Dear colleague,

A read offset that follows the average temperature shift of a level puts the level back in the middle of its read window, but it leaves the width that the level has at the read temperature. If cell $i$ shifts by $a_i\,\Delta T$ between writing and reading, the variance that remains after the offset is
\begin{equation}
s^2(\Delta T)=s_0^2+s_a^2\,\Delta T^2+2\rho\,s_0 s_a\,\Delta T .
\label{eq:main}
\end{equation}
Here $s_0$ is the spread of the thresholds at the write temperature, $s_a$ is the spread of the temperature coefficients, and $\rho$ is the correlation between the two. Spread means standard deviation throughout.

\paragraph{Premises and conventions.}
Take all cells of an array that were programmed to the same one of the sixteen levels of a four-bit code. Cell $i$ is written and verified at temperature $T_w$, where its threshold is $V_i$. It is read at temperature $T_r$, where its threshold is
\begin{equation}
V_i(T_r)=V_i+a_i\,\Delta T,\qquad \Delta T=T_r-T_w .
\label{eq:shift}
\end{equation}
The difference $\Delta T$ carries a sign: it is positive when you read hotter than you wrote, and negative when you read colder.

Four premises enter.
\begin{enumerate}
\item The stored charge of each cell is the same at writing and at reading, so the whole shift is due to temperature.
\item The sensed threshold equals $V_i(T_r)$, without read noise.
\item The read offset is the same for all cells of the level.
\item The second moments of $V_i$ and $a_i$ are finite, and $s_0$ and $s_a$ are positive, so that $\rho$ is defined.
\end{enumerate}
For a single pair of temperatures, equation (\ref{eq:shift}) defines $a_i$ and assumes nothing about the shape of $V_i(T)$. Where I compare different values of $\Delta T$ at fixed $T_w$, I add a fifth premise: $a_i$ is independent of temperature over the range compared.

Angle brackets denote the average over the cells of the level, with weight $1/N$ for each of $N$ cells. They may equally denote the average over a probability distribution, because the derivation uses three properties that both averages share: linearity, $\langle 1\rangle=1$, and $\langle x^2\rangle\ge 0$.

\paragraph{Separating common and individual parts.}
Write each quantity as its mean plus a deviation,
\begin{equation}
V_i=\bar V+v_i,\qquad a_i=\bar a+\alpha_i,\qquad \langle v\rangle=\langle\alpha\rangle=0 .
\label{eq:dev}
\end{equation}
The deviations have zero mean because the means have been subtracted. The three parameters of the result are then defined by
\begin{equation}
s_0^2=\langle v^2\rangle,\qquad s_a^2=\langle\alpha^2\rangle,\qquad
\rho=\frac{\langle v\alpha\rangle}{s_0 s_a}.
\label{eq:moments}
\end{equation}
Inserting (\ref{eq:dev}) into (\ref{eq:shift}) gives
\begin{equation}
V_i(T_r)=\bar V+\bar a\,\Delta T+\bigl(v_i+\alpha_i\,\Delta T\bigr).
\label{eq:split}
\end{equation}
The first two terms are the same for every cell. The bracket differs from cell to cell and averages to zero.

\paragraph{What a common offset can do.}
Let the read references move by an amount $C$. Relative to the moved references, the cell lies at a distance
\begin{equation}
d_i=V_i(T_r)-\bar V-C=(\bar a\,\Delta T-C)+r_i,\qquad r_i=v_i+\alpha_i\,\Delta T,
\label{eq:dist}
\end{equation}
from the place where the centre of the level stood at $T_w$. Square this and average. The cross term is $2(\bar a\,\Delta T-C)\langle r\rangle$, which vanishes because $\langle r\rangle=0$. Hence
\begin{equation}
\langle d^2\rangle=(\bar a\,\Delta T-C)^2+\langle r^2\rangle .
\label{eq:msq}
\end{equation}
The offset $C$ appears in the first term and is absent from the second. The first term is a square, so its smallest value is zero, reached at
\begin{equation}
C=\bar a\,\Delta T .
\label{eq:offset}
\end{equation}
This is the compensation you apply. It removes the displacement of the mean, and what is left is $\langle r^2\rangle$. No other common offset gives a smaller mean square distance.

Equation (\ref{eq:msq}) also prices an error of the thermometer. If the controller takes the temperature difference to be $\Delta T+\delta$ and applies $C=\bar a(\Delta T+\delta)$, the mean square distance rises by $\bar a^2\delta^2$. That term is a displacement of the whole level, and the variance about the level's own mean is unaffected.

\paragraph{The residual variance.}
Expanding the square of $r_i$ and using linearity of the average,
\begin{equation}
\langle r^2\rangle=\langle v^2\rangle+\Delta T^2\,\langle\alpha^2\rangle+2\,\Delta T\,\langle v\alpha\rangle .
\label{eq:expand}
\end{equation}
With the definitions (\ref{eq:moments}) this is equation (\ref{eq:main}). No shape of the distributions has been assumed: the thresholds and coefficients may be skewed, or may fall into separate groups.

The cross term is odd in $\Delta T$, so a hot read and a cold read at equal distance from $T_w$ leave different widths unless $\rho=0$. For $\rho=0$ the spreads $s_0$ and $s_a|\Delta T|$ add in quadrature.

\paragraph{Bounds and the narrowest read.}
The Cauchy--Schwarz inequality applied to $\langle v\alpha\rangle$ gives $|\rho|\le 1$. Putting the extreme values $\pm1$ into (\ref{eq:main}) bounds the residual spread:
\begin{equation}
\bigl|\,s_0-s_a|\Delta T|\,\bigr|\le s(\Delta T)\le s_0+s_a|\Delta T| .
\label{eq:bounds}
\end{equation}
Completing the square in $\Delta T$ gives
\begin{equation}
s^2(\Delta T)=\bigl(s_a\,\Delta T+\rho s_0\bigr)^2+(1-\rho^2)\,s_0^2 .
\label{eq:square}
\end{equation}
From here on the fifth premise is in force, so $s_a$ and $\rho$ are constants. The first term of (\ref{eq:square}) vanishes at
\begin{equation}
\Delta T_*=-\frac{\rho s_0}{s_a},\qquad s(\Delta T_*)=s_0\sqrt{1-\rho^2} .
\label{eq:min}
\end{equation}
For $\rho\neq0$ the level is therefore narrowest at a temperature other than the one at which it was verified. If $\rho$ is negative, that temperature is hotter than $T_w$: cells with high thresholds then tend to fall faster on heating, or rise more slowly, than cells with low ones.

To find where the level is broader than at writing, subtract $s_0^2$ from (\ref{eq:main}):
\begin{equation}
s^2(\Delta T)-s_0^2=s_a\,\Delta T\,\bigl(s_a\,\Delta T+2\rho s_0\bigr).
\label{eq:broad}
\end{equation}
The right-hand side is negative between $\Delta T=0$ and $\Delta T=2\Delta T_*$, and positive outside that interval. So the residual effect is a broadening on one side of $T_w$ from the first kelvin on, and on the other side once $|\Delta T|$ exceeds $2|\Delta T_*|$.

Two limits show which parameter matters where. Differentiating (\ref{eq:main}) at $\Delta T=0$ gives $2s_0\,s'(0)=2\rho s_0 s_a$, hence
\begin{equation}
s'(0)=\rho\,s_a .
\label{eq:slope}
\end{equation}
The initial change of width is set by the correlation. Dividing (\ref{eq:main}) by $\Delta T^2$ and letting $|\Delta T|$ grow within the linear model gives $s/|\Delta T|\to s_a$, in which the correlation has dropped out.

\paragraph{Obtaining the parameters from three reads.}
Write a level once at $T_w$. Then measure its variance at $T_w$, at $T_w+\theta$ and at $T_w-\theta$, with $\theta>0$ and without rewriting. The first measurement gives $s_0^2$. Denote the other two variances by $s_+^2$ and $s_-^2$. In their sum the cross terms cancel, and in their difference the even terms cancel:
\begin{equation}
s_a^2=\frac{s_+^2+s_-^2-2s_0^2}{2\theta^2},\qquad
\rho=\frac{s_+^2-s_-^2}{4\,s_0 s_a\,\theta}.
\label{eq:three}
\end{equation}
You therefore need the three widths and no record of individual cells.

\paragraph{One offset for each layer.}
In a three-dimensional array the controller may use a different offset for each word-line layer. Let $\bar\alpha_l$ be the mean of $\alpha_i$ over the cells in layer $l$, and suppose that verification has centred every layer at the same threshold, so that the mean of $v_i$ in each layer is zero. Split the residual as
\begin{equation}
r_i=q_i+\bar\alpha_{l(i)}\,\Delta T,\qquad q_i=v_i+\bigl(\alpha_i-\bar\alpha_{l(i)}\bigr)\Delta T .
\label{eq:layer}
\end{equation}
Within each layer $q_i$ averages to zero while $\bar\alpha_l$ is constant, so their product averages to zero over the layer and hence over the array. It follows that
\begin{equation}
\langle q^2\rangle=s^2(\Delta T)-\Delta T^2\,\langle\bar\alpha_l^2\rangle .
\label{eq:layervar}
\end{equation}
The layer offset $(\bar a+\bar\alpha_l)\Delta T$ leaves the variance $\langle q^2\rangle$. It removes the part of the coefficient spread that lies between layers. The part that lies between cells of the same layer remains.

\paragraph{A model of the large-grained channel.}
Grain boundaries are a source of differences between cells of the same layer. In the model, boundaries cross the channel at independent random positions with mean spacing $\ell$, and a cell has gate length $L$. The number $n_i$ of boundaries under its gate then follows a Poisson distribution,
\begin{equation}
p_n=e^{-m}\frac{m^n}{n!},\qquad m=\frac{L}{\ell} .
\label{eq:poisson}
\end{equation}
I call the channel large-grained when $\ell>L$, that is, $m<1$. Each boundary adds $b$ to the threshold that remains after verification at $T_w$, and $g$ to the temperature coefficient:
\begin{equation}
V_i=V_c+b\,n_i+w_i,\qquad a_i=a_c+g\,n_i+e_i .
\label{eq:model}
\end{equation}
The remainders $w_i$ and $e_i$ are normal with zero mean and spreads $s_w$ and $s_e$. They are independent of each other and of $n_i$.

The factorial moments of (\ref{eq:poisson}) follow by cancelling factors against $n!$: $\langle n\rangle=m$, $\langle n(n-1)\rangle=m^2$ and $\langle n(n-1)(n-2)\rangle=m^3$. With $\nu=n-m$ they give
\begin{equation}
\langle\nu^2\rangle=m,\qquad \langle\nu^3\rangle=m .
\label{eq:central}
\end{equation}
The mean coefficient is $\bar a=a_c+gm$. The deviations are $v=b\nu+w$ and $\alpha=g\nu+e$, and independence removes all mixed averages, so
\begin{equation}
s_0^2=b^2m+s_w^2,\qquad s_a^2=g^2m+s_e^2,\qquad \rho\,s_0s_a=bg\,m .
\label{eq:modelmoments}
\end{equation}
The correlation is negative when $b$ and $g$ have opposite signs. Inserting these moments into (\ref{eq:main}) and collecting the terms in $m$ gives
\begin{equation}
s^2=\kappa^2m+\tau^2,\qquad \kappa=b+g\,\Delta T,\qquad \tau^2=s_w^2+s_e^2\,\Delta T^2 .
\label{eq:kappa}
\end{equation}
Here $\kappa$ is the displacement that one boundary causes at the read temperature.

The residual itself is $r=\kappa\nu+w+e\,\Delta T$. Its normal part has no third moment, and its mixed terms vanish by independence and zero means, so $\langle r^3\rangle=\kappa^3m$. The sign of $\kappa$ thus fixes the sign of the skewness.

\paragraph{From width to misread cells.}
Let neighbouring levels be spaced by $D$ at $T_w$, with read references midway between them, and let all sixteen levels share the distribution of $r$ and the mean $\bar a$. After compensation a cell is misread upwards if $r>D/2$ and its level is not the highest. It is misread downwards if $r<-D/2$ and its level is not the lowest. With equally filled levels, each direction is open to $15/16$ of the cells. For given $n$, $r$ is normal with mean $\kappa(n-m)$ and variance $\tau^2$, so the misread fraction is
\begin{equation}
F=\frac{15}{16}\sum_{n=0}^{\infty}\frac{p_n}{2}\left[
\operatorname{erfc}\frac{D/2-\kappa(n-m)}{\sqrt2\,\tau}
+\operatorname{erfc}\frac{D/2+\kappa(n-m)}{\sqrt2\,\tau}\right].
\label{eq:F}
\end{equation}
A normal distribution with the same variance $s^2$ would give
\begin{equation}
F_{\mathrm n}=\frac{15}{16}\operatorname{erfc}\frac{D}{2\sqrt2\,s}.
\label{eq:Fn}
\end{equation}

\paragraph{Numerical illustration.}
Consider a model four-bit array written at $310$ K and read, without rewriting, at $250$ K, $310$ K and $370$ K. The gate length is $30$ nm. All other parameters are assumed:
\begin{itemize}
\item mean boundary spacing $\ell=100$ nm;
\item per boundary, $b=20$ mV and $g=-0.8$ mV/K;
\item boundary-free coefficient $a_c=-1.0$ mV/K;
\item remaining spreads $s_w=40$ mV and $s_e=0.2$ mV/K;
\item level spacing $D=350$ mV.
\end{itemize}
The results belong to this model and not to a particular product.

The mean number of boundaries per cell is $m=0.30$, and a fraction of $74.1$ per cent of the cells has none. Equations (\ref{eq:modelmoments}) give $s_0=41.5$ mV, $s_a=0.482$ mV/K and $\rho=-0.240$. The mean coefficient is $\bar a=-1.24$ mV/K. The three reads then compare as follows, with $C$ from (\ref{eq:offset}), $s$ from (\ref{eq:main}), $F$ from (\ref{eq:F}) and $F_{\mathrm n}$ from (\ref{eq:Fn}).

\begin{center}
\begin{tabular}{rrrrrr}
$T_r$ (K) & $\Delta T$ (K) & $C$ (mV) & $s$ (mV) & $F$ (\%) & $F_{\mathrm n}$ (\%)\\
\hline
$250$ & $-60$ & $74.4$ & $56.0$ & $0.4793$ & $0.1653$\\
$310$ & $0$ & $0$ & $41.5$ & $0.0029$ & $0.0023$\\
$370$ & $60$ & $-74.4$ & $44.5$ & $0.0123$ & $0.0078$
\end{tabular}
\end{center}

Without an offset, the root mean square distance in the cold read would be $93.1$ mV by (\ref{eq:msq}). The offset reduces it to the tabulated $s$, which still exceeds $s_0$.

The cold read is the broader of the two cross-temperature reads, as the negative $\rho$ requires. The narrowest read lies at $\Delta T_*=20.7$ K, with a spread of $40.3$ mV. The hot read lies beyond $2\Delta T_*$ and is therefore broader than the level was at writing.

The model's residual spread dips below $s_0$ only on the hot side, between $\Delta T=0$ and $2\Delta T_*=41.4$ K, and rises more steeply towards cold reads. The figure shows $s(\Delta T)$ from (\ref{eq:main}) for $T_w=310$ K, with $s_0=41.5$ mV and $s_a=0.482$ mV/K held fixed, once with the model's $\rho=-0.240$ and once with $\rho=0$. Without the correlation the curve is symmetric about $\Delta T=0$, and every read away from $T_w$ is broader than the level was at writing.

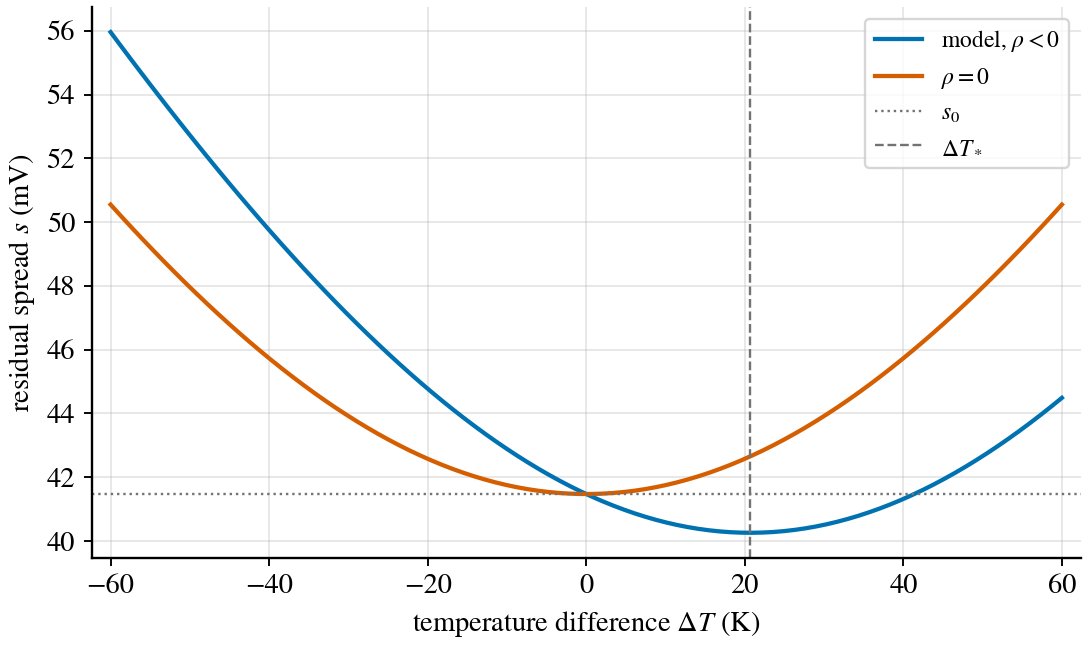

In the cold read one boundary displaces a cell by $\kappa=68$ mV, so the distribution is skewed upwards. The misread fraction is $2.9$ times what a normal distribution of equal variance would give. Cells with two or more boundaries make up $3.7$ per cent of the array and supply $93$ per cent of these misreads. For this large-grained model, then, equation (\ref{eq:main}) gives the width left by the compensation, while the misread count also depends on how the boundaries are distributed among the cells.